# How far does a constant-source diffusion reach under a mask edge, compared with its depth?

A dopant diffuses into silicon through a wide window in a mask, with the surface concentration in the window held at $C_s$. Far from the mask edge the profile is a complementary error function, and the junction lies where it has fallen to the background level $C_B$. Some dopant also spreads sideways under the mask. How do I get the ratio of the lateral junction distance to the vertical one? Does it settle at a fixed fraction when $C_B\ll C_s$, or does it go to 1, and if so how fast? I would like to apply the result to an antimony predeposition.

## Answer

The ratio goes to 1, but slowly. Let $z_v$ and $z_l$ be the vertical and lateral junction distances divided by $2\sqrt{Dt}$, with $D$ the diffusivity and $t$ the diffusion time. As $C_B/C_s\to0$,

$$z_v-z_l\sim\frac{\ln\left(\sqrt{2\pi}\,z_l\right)}{2z_l},$$

where $\sim$ means that the quotient of the two sides tends to 1. To derive this, we solve the two-dimensional problem in the Laplace domain, invert the solution along the masked surface, and compare the tail of that profile with the tail of the vertical one.

### 1. Premises

1. The silicon fills the half-space $y>0$, with $y$ the depth, and its surface does not move. The mask edge is the straight line $x=y=0$. The window covers all of $x<0$ and the mask all of $x>0$, so nothing depends on the coordinate along the edge.
2. The dopant concentration $C(x,y,t)$ obeys Fick's second law with a constant, isotropic $D$ and no drift, sources or sinks:
$$\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right).$$
3. Initially $C=0$. For $t>0$ the window is held at $C=C_s$, and no dopant crosses the masked surface, where $\partial C/\partial y=0$. The concentration is bounded, and for $t>0$ it is continuous, the edge included.
4. The background dopant is of the opposite type, immobile and uniform, with $0<C_B<C_s$. Both dopants are fully ionised, and the junction is the surface $C=C_B$.

The vertical distance $y_j$ is the junction depth far inside the window, at $x\to-\infty$. The lateral distance $x_j$ is measured from the mask edge along the surface $y=0$. Thus

$$z_v=\frac{y_j}{2\sqrt{Dt}},\qquad z_l=\frac{x_j}{2\sqrt{Dt}}.$$

### 2. The Laplace-transformed problem

For real $s>0$ define $u$ and $q$ by

$$\int_0^\infty e^{-st}\,C\,dt=\frac{C_s}{s}\,u(x,y),\qquad q=\sqrt{s/D}.$$

Because $C$ starts from zero, the time derivative transforms into multiplication by $s$. The problem becomes $\nabla^2u=q^2u$, with $u=1$ on the window and $\partial u/\partial y=0$ on the mask.

The two boundary conditions hold on two halves of one line. Parabolic coordinates, defined by $x+iy=(\xi+i\eta)^2$, put them on separate axes:

$$x=\xi^2-\eta^2,\qquad y=2\xi\eta,\qquad \xi,\eta\ge0.$$

The window is now $\xi=0$. The mask is $\eta=0$, where $x=\xi^2$ and $\partial u/\partial\eta=2\xi\,\partial u/\partial y$. The map is conformal, and the squared modulus of its derivative is $4(\xi^2+\eta^2)$. Therefore

$$\frac{\partial^2u}{\partial\xi^2}+\frac{\partial^2u}{\partial\eta^2}=4q^2(\xi^2+\eta^2)\,u,\tag{1}$$

with $u=1$ at $\xi=0$ and $\partial u/\partial\eta=0$ at $\eta=0$.

### 3. Solving it

Without a mask the solution would be $e^{-qy}=e^{-2q\xi\eta}$. Multiply this by an unknown function and try $u=e^{-2q\xi\eta}f(\xi-\eta)$. The second derivatives are

$$\frac{\partial^2u}{\partial\xi^2}=e^{-2q\xi\eta}\left(4q^2\eta^2f-4q\eta f'+f''\right),$$

$$\frac{\partial^2u}{\partial\eta^2}=e^{-2q\xi\eta}\left(4q^2\xi^2f+4q\xi f'+f''\right).$$

In (1) the terms in $f$ cancel. With $\zeta=\xi-\eta$, what remains is

$$f''+2q\zeta f'=0.$$

Hence $f'\propto e^{-q\zeta^2}$, and one solution is $f=\operatorname{erfc}(\sqrt q\,\zeta)$, where $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-p^2}dp$.

Equation (1) is unchanged by $\eta\to-\eta$, so the mirror image of this solution is a solution too. Take the mean of the two:

$$u=\tfrac12e^{-2q\xi\eta}\operatorname{erfc}\left[\sqrt q\,(\xi-\eta)\right]+\tfrac12e^{2q\xi\eta}\operatorname{erfc}\left[\sqrt q\,(\xi+\eta)\right].\tag{2}$$

This function meets every condition:

- It is even in $\eta$, so $\partial u/\partial\eta=0$ on the mask.
- At $\xi=0$ it equals 1, because $\operatorname{erfc}(-a)+\operatorname{erfc}a=2$.
- It is continuous and bounded. The first term is at most 1. The second is at most $\tfrac12e^{-q(\xi^2+\eta^2)}$, since $\operatorname{erfc}a\le e^{-a^2}$ for $a\ge0$.

The difference of two such solutions, reflected evenly across the mask, is a bounded solution of $\nabla^2u=q^2u$ that vanishes on the window. By the maximum principle it is zero, so (2) is the unique solution.

### 4. The vertical and lateral profiles

Both inversions use the standard transform pair, valid for $b\ge0$,

$$\int_0^\infty e^{-st}\operatorname{erfc}\left(\frac{b}{2\sqrt{Dt}}\right)dt=\frac{e^{-qb}}{s}.\tag{3}$$

**Far inside the window.** Letting $x\to-\infty$ at fixed $y$ sends $\eta\to\infty$ and $\xi\to0$. The first erfc in (2) tends to 2 and the second term vanishes, so $u\to e^{-qy}$. By (3),

$$\frac{C}{C_s}=\operatorname{erfc}\left(\frac{y}{2\sqrt{Dt}}\right).\tag{4}$$

**Under the mask.** Setting $\eta=0$ and $\xi=\sqrt x$ in (2) gives $u=\operatorname{erfc}\sqrt{qx}$. To invert this, write it as a superposition of exponentials:

$$\operatorname{erfc}\sqrt p=\frac2\pi\int_0^\infty\frac{e^{-p(1+w^2)}}{1+w^2}\,dw.$$

The identity holds because both sides equal 1 at $p=0$ and both have the derivative $-e^{-p}/\sqrt{\pi p}$ for $p>0$.

With $p=qx$, each exponential is of the form (3), with $b=x(1+w^2)$. The integrands are positive, so the integrals over $w$ and $t$ may be interchanged. The surface concentration under the mask is then $C=C_sF(z)$, with $z=x/(2\sqrt{Dt})$ and

$$F(z)=\frac2\pi\int_0^\infty\frac{\operatorname{erfc}\left[z(1+w^2)\right]}{1+w^2}\,dw.\tag{5}$$

The two junctions are fixed by

$$\operatorname{erfc}z_v=F(z_l)=\frac{C_B}{C_s}.\tag{6}$$

Both functions fall strictly from 1 to 0, so each equation has one positive root, and both roots grow without bound as $C_B/C_s\to0$. Neither $D$ nor $t$ appears in (6), so the ratio $x_j/y_j=z_l/z_v$ depends on $C_B/C_s$ alone.

The weight $2/[\pi(1+w^2)]$ in (5) integrates to 1. For $z>0$, $F(z)$ is therefore an average of values of erfc at arguments larger than $z$. It follows that $F(z)<\operatorname{erfc}z$, and hence that $z_l<z_v$.

### 5. The tails of the profiles

Differentiate (5) under the integral sign and substitute $w=v/z$:

$$-F'(z)=\frac{4}{\pi^{3/2}}\int_0^\infty e^{-z^2(1+w^2)^2}dw=\frac{4}{\pi^{3/2}}\,\frac{e^{-z^2}}{z}\int_0^\infty e^{-2v^2}e^{-v^4/z^2}dv.$$

By Taylor's theorem, $e^{-v^4/z^2}$ differs from $1-v^4/z^2$ by at most $v^8/(2z^4)$. The Gaussian integrals needed are

$$\int_0^\infty e^{-2v^2}dv=\sqrt{\frac\pi8},\qquad\int_0^\infty v^4e^{-2v^2}dv=\frac3{16}\sqrt{\frac\pi8},$$

and they give

$$-F'(z)=\frac{\sqrt2}{\pi}\,\frac{e^{-z^2}}{z}\left[1-\frac{3}{16z^2}+O(z^{-4})\right].$$

Since $F(\infty)=0$, integrating this from $z$ to infinity recovers $F(z)$. Repeated integration by parts gives

$$\int_z^\infty\frac{e^{-p^2}}{p^n}\,dp=\frac{e^{-z^2}}{2z^{n+1}}\left[1-\frac{n+1}{2z^2}+O(z^{-4})\right].$$

The term with $n=1$ supplies a relative correction $-1/z^2$, and the term with $n=3$ supplies $-3/(16z^2)$. Together,

$$F(z)=\frac{e^{-z^2}}{\sqrt2\,\pi z^2}\left[1-\frac{19}{16z^2}+O(z^{-4})\right].\tag{7}$$

The same formula with $n=0$ gives the vertical tail:

$$\operatorname{erfc}z=\frac{e^{-z^2}}{\sqrt\pi\,z}\left[1-\frac{1}{2z^2}+O(z^{-4})\right].\tag{8}$$

The two tails share the factor $e^{-z^2}$ and differ in their prefactors. At equal large distances, the concentration under the mask is lower by the factor $F(z)/\operatorname{erfc}z\sim1/(\sqrt{2\pi}\,z)$.

### 6. The gap between the junctions

Define

$$\delta=z_v-z_l>0,\qquad\Lambda=\ln\left(\sqrt{2\pi}\,z_l\right).$$

Insert (7) and (8) into (6), take logarithms and collect terms:

$$z_v^2-z_l^2+\ln\frac{z_v}{z_l}=\Lambda+\frac{19}{16z_l^2}-\frac{1}{2z_v^2}+O(z_l^{-4}).$$

The left side equals $2z_l\delta+\delta^2+\ln(1+\delta/z_l)$, a sum of three positive terms. The right side is $\Lambda+O(z_l^{-2})$. So $\delta=O(\Lambda/z_l)$, which tends to zero, and we may expand in $\delta/z_l$:

$$2z_l\delta+\delta^2+\frac{\delta}{z_l}=\Lambda+\frac{11}{16z_l^2}+O\left(\frac{\Lambda^2}{z_l^4}\right).$$

The second and third terms on the left are $O(\Lambda^2/z_l^2)$. Dividing by $2z_l$ gives the result:

$$\boxed{\,z_v-z_l\sim\frac{\ln\left(\sqrt{2\pi}\,z_l\right)}{2z_l}\,}\tag{9}$$

It holds under premises 1 to 4 in the limit $C_B/C_s\to0$. For the first correction, put $\delta=\Lambda/(2z_l)$ into those two terms, which become $\Lambda^2/(4z_l^2)$ and $\Lambda/(2z_l^2)$, and solve again:

$$\delta=\frac{\Lambda}{2z_l}-\frac{4\Lambda^2+8\Lambda-11}{32z_l^3}+O\left(\frac{\Lambda^3}{z_l^5}\right).\tag{10}$$

### 7. The ratio

From $z_l/z_v=1/(1+\delta/z_l)$,

$$\frac{x_j}{y_j}=1-\frac{\Lambda}{2z_l^2}+O\left(\frac{\Lambda^2}{z_l^4}\right).$$

To express this through the concentrations, let $L=\ln(C_s/C_B)$. Equations (6) and (7) give $z_l^2=L+O(\ln L)$, so that $\Lambda=\tfrac12\ln(2\pi L)+O(L^{-1}\ln L)$. Then

$$\frac{x_j}{y_j}=1-\frac{\ln(2\pi L)}{4L}+O\left(\frac{\ln^2L}{L^2}\right).\tag{11}$$

The ratio tends to 1, but its shortfall decreases more slowly than the reciprocal of the logarithm of $C_s/C_B$. Squaring $C_B/C_s$ doubles $L$, and this multiplies the leading shortfall by $\ln(4\pi L)/[2\ln(2\pi L)]$, which is more than one half.

The relative background level $C_B/C_s$, the only parameter on which $x_j/y_j$ depends, runs along the logarithmic axis of the plot, which compares the ratio from the roots of (6) with the asymptotic form (11). As $C_B/C_s$ falls, the ratio keeps rising but is still visibly short of 1 at 1 × 10⁻¹², while (11) lies above it and draws closer. The vertical line marks $C_B/C_s$ = 10⁻⁴, the value used for antimony below.

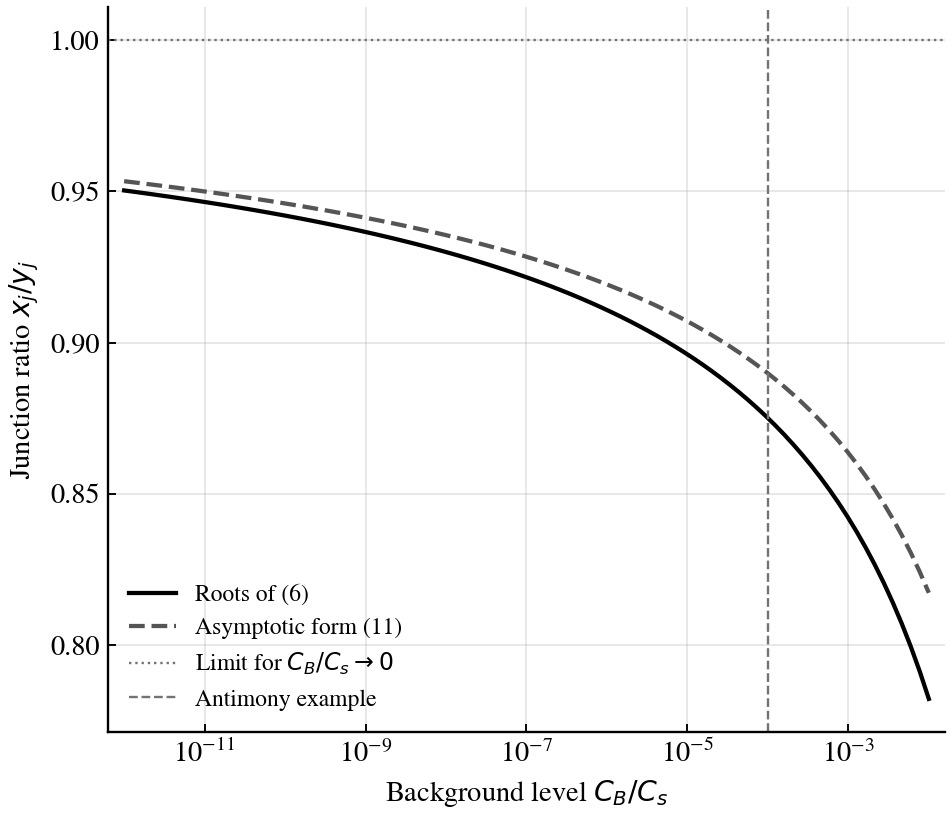

### 8. Antimony predeposition in silicon

Model the antimony as a donor diffusing into p-type silicon under premises 1 to 4, with $C_B/C_s$ = 10⁻⁴ and a predeposition time of 3600 s. Take an assumed constant diffusivity of 10⁻¹⁴ cm²/s, so that $2\sqrt{Dt}$ = 120 nm. The lengths below belong to this model, and the dimensionless results do not depend on the assumed diffusivity.

Solving (6) numerically with the integral (5) gives $z_v$ = 2.751 and $z_l$ = 2.407, so $\Lambda$ = 1.797. The asymptotic forms, evaluated at this $z_l$, compare with the roots as follows.

| Source of $\delta$ | $\delta$ | Ratio $z_l/(z_l+\delta)$ |
|---|---|---|
| Roots of (6) | 0.344 | 0.875 |
| Leading term, (9) | 0.373 | 0.866 |
| Two terms, (10) | 0.337 | 0.877 |

The leading term overestimates the gap by 8.6 %, and the two-term form underestimates it by 2.0 %. Equation (11), which needs no root finding, gives a ratio of 0.890 from $L$ = 9.21.

In the model the junction lies 330 nm deep and reaches 289 nm under the mask. The lateral distance falls short of the depth by 41 nm, and the lateral-to-vertical ratio is **0.875**.